# Why does an ideal N-bit converter have an SNR of 6.02 N + 1.76 dB?

## Question

I am digitising the output of a wafer-stage position sensor with an 8-bit converter. For a full-scale sine, I have been told that quantisation alone limits the signal-to-noise ratio to

$$\mathrm{SNR}=\tfrac32\,2^{2N},$$

or 6.02 N + 1.76 in decibels, "over the Nyquist band". I would like to see every step. In particular:

- Where does the factor 3/2 come from?
- Why does the Nyquist band contain all of the error power?
- The derivation takes the error to be uniform over one step, but a sine spends more time near its peaks than near zero. What does that do to the result?

## Answer

The result is a ratio of two mean squares: $A^2/2$ for a sine of amplitude $A$, and $\Delta^2/12$ for an error spread uniformly over a step $\Delta$. The number of bits enters through the ratio $A/\Delta$.

### Premises and conventions

1. **Ideal quantiser.** The input range runs from $-V_{\rm FS}/2$ to $+V_{\rm FS}/2$ and is divided into $2^N$ equal cells, with $N\ge1$. The step is
$$\Delta=\frac{V_{\rm FS}}{2^N}.$$
Each input $x$ is replaced by the midpoint $Q(x)$ of its cell. The upper end of the range belongs to the top cell. There is no other source of error.
2. **Full-scale sine.** The input is $x=A\sin\theta$ with $A=V_{\rm FS}/2$. Its frequency $f$ satisfies $0<f<f_s/2$, where $f_s$ is the sampling rate, and $f/f_s$ is irrational.
3. **Uniform error.** In a long record, the errors $e=Q(x)-x$ are spread with constant density over $-\Delta/2\le e\le\Delta/2$.
4. **Definition of SNR.** Power means mean square, in V². The SNR is the mean square of the input samples divided by the mean square of the error samples, both taken over the band from 0 to $f_s/2$.

### Step 1: signal power

Because $f/f_s$ is irrational, the sampled phases are equidistributed over a cycle (Weyl's theorem). The long-record mean of a continuous periodic function of phase is therefore its average over $\theta$. With $\sin^2\theta=(1-\cos2\theta)/2$,

$$P_s=\frac1{2\pi}\int_0^{2\pi}A^2\sin^2\theta\,d\theta=\frac{A^2}{2}.$$

Premises 1 and 2 give $A=V_{\rm FS}/2=2^N\Delta/2$, so

$$P_s=\frac{2^{2N}\Delta^2}{8}.$$

### Step 2: error power

The constant density must integrate to one over an interval of length $\Delta$, so it equals $1/\Delta$. The mean error is zero by symmetry, and the mean square is

$$P_e=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}e^2\,de
=\frac1\Delta\cdot\frac23\left(\frac\Delta2\right)^3=\frac{\Delta^2}{12}.$$

### Step 3: why the Nyquist band contains all of it

Take a record of $M$ error samples $e_m$, with $M$ even, and define

$$E_k=\sum_{m=0}^{M-1}e_m\,\mathrm e^{-2\pi i km/M},\qquad k=0,\dots,M-1.$$

In the sum of $|E_k|^2$ over $k$, each product $e_me_{m'}$ is multiplied by $\sum_k \mathrm e^{-2\pi i k(m-m')/M}$. This geometric sum is $M$ for $m=m'$ and zero otherwise. Hence

$$\frac1{M^2}\sum_{k=0}^{M-1}|E_k|^2=\frac1M\sum_{m=0}^{M-1}e_m^2 .$$

The samples are real, so $|E_{M-k}|=|E_k|$. The two terms of such a pair can be combined at the single frequency $kf_s/M$, which lies below $f_s/2$. The unpaired terms, $k=0$ and $k=M/2$, lie at the two ends of the band. Thus the powers at frequencies from 0 to $f_s/2$ add up to the full mean square of the record.

In the long-record limit that sum is $P_e=\Delta^2/12$. The argument used no assumption about the shape of the error spectrum. The same identity applied to the input samples gives $P_s$ as the signal power in the band.

### Step 4: the ratio

Dividing the two powers cancels the step:

$$\mathrm{SNR}=\frac{P_s}{P_e}=\frac{2^{2N}\Delta^2}{8}\cdot\frac{12}{\Delta^2}
=\boxed{\frac32\,2^{2N}}.$$

The factor 3/2 is therefore 12/8. The 12 comes from the uniform error, and the 8 comes from the sine's mean square combined with $A=V_{\rm FS}/2$.

For a power ratio, the level in decibels is ten times the decimal logarithm:

$$\mathrm{SNR_{dB}}=20N\log_{10}2+10\log_{10}\tfrac32 .$$

The coefficient of $N$ is 6.02 dB and the constant is 1.76 dB. One more bit halves $\Delta$ at fixed $V_{\rm FS}$, which divides the error power by four.

### Step 5: replacing the uniform premise by the actual sine

Now drop premise 3 and calculate the error power from the sine itself. Let $u$ be the fractional part of $x/\Delta$. The cell boundaries lie at integer multiples of $\Delta$, so $e=\Delta(1/2-u)$ and

$$\frac{e^2}{\Delta^2}=\left(u-\tfrac12\right)^2 .$$

At the upper end of the range, both this expression and the actual error give $e^2=\Delta^2/4$.

Continued with period one, $(u-1/2)^2$ is continuous and even, so its Fourier series contains a constant and cosines. The constant is $\int_0^1(u-1/2)^2du=1/12$. Two integrations by parts give the cosine coefficients:

$$2\int_0^1\left(u-\tfrac12\right)^2\cos(2\pi nu)\,du
=-\frac{2}{\pi n}\int_0^1\left(u-\tfrac12\right)\sin(2\pi nu)\,du=\frac1{\pi^2n^2}.$$

Since $u$ and $x/\Delta$ differ by an integer, $\cos(2\pi nu)=\cos(2\pi nx/\Delta)$. Therefore

$$\frac{e^2}{\Delta^2}=\frac1{12}+\frac1{\pi^2}\sum_{n=1}^{\infty}\frac{\cos(2\pi n x/\Delta)}{n^2}.$$

The series converges uniformly, so it can be averaged over phase term by term. Insert $x/\Delta=2^{N-1}\sin\theta$ and use the integral form of the Bessel function,

$$J_0(z)=\frac1{2\pi}\int_0^{2\pi}\cos(z\sin\theta)\,d\theta .$$

The error power for the actual sine is then

$$P_e^{\rm sine}=\frac{\Delta^2}{12}(1+\delta_N),\qquad
\delta_N=\frac{12}{\pi^2}\sum_{n=1}^{\infty}\frac{J_0(\pi n2^N)}{n^2}.$$

The correction can be bounded. For $z>0$, $|J_0(z)|\le\sqrt{2/(\pi z)}$. Setting $z=\pi n2^N$ and summing gives

$$|\delta_N|\le\frac{12\sqrt2\,\zeta(5/2)}{\pi^3\,2^{N/2}},\qquad
\zeta(5/2)=\sum_{n=1}^{\infty}n^{-5/2}.$$

The bound tends to zero as $N$ grows. The uneven time spent at different voltages thus changes the SNR by the factor $1/(1+\delta_N)$, which tends to one.

Step 5 is illustrated here by the correction $\delta_N$ for a full-scale sine at whole numbers of bits from 1 to 10, together with its upper bound. The correction is positive at each of these $N$, so the actual error power is above $\Delta^2/12$, and the excess shrinks with every added bit.

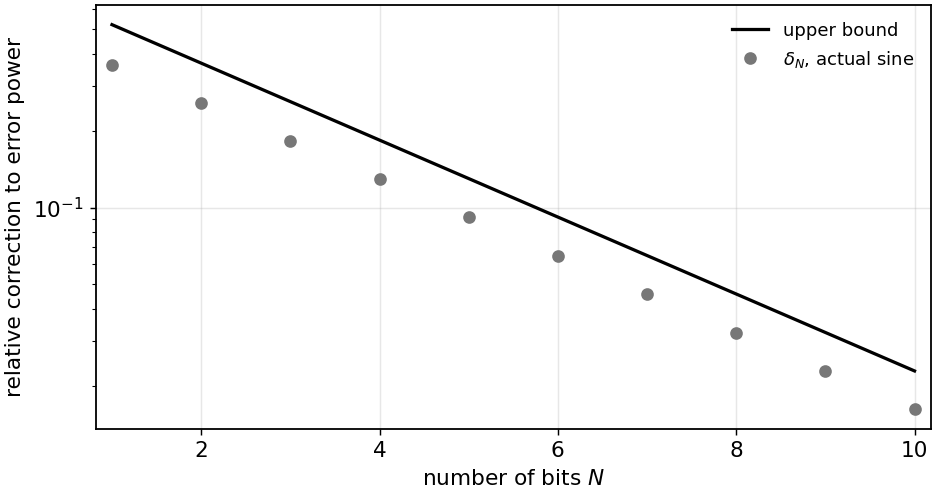

### Numerical illustration: the wafer-stage sensor

Consider a model sensor with a linear output, whose travel of 2000 nm spans the converter's range $V_{\rm FS}$ = 2 V. The stage moves sinusoidally over the whole travel, and the converter has $N$ = 8 bits.

| Quantity | Voltage | Position |
|---|---|---|
| Step | 7.81 mV | 7.81 nm |
| Rms signal | 707 mV | 707 nm |
| Rms error, uniform premise | 2.26 mV | 2.26 nm |

The squared ratio of rms signal to rms error is the same in both columns. It equals $\tfrac32\,2^{2N}$ = 98304, which gives

**SNR = 49.9 dB over the Nyquist band.**

For the actual sine, the series gives $\delta_N$ = 0.0324, within the bound of 0.0459. The error power is larger than $\Delta^2/12$ by that fraction, which lowers the SNR by 0.14 dB, to 49.8 dB.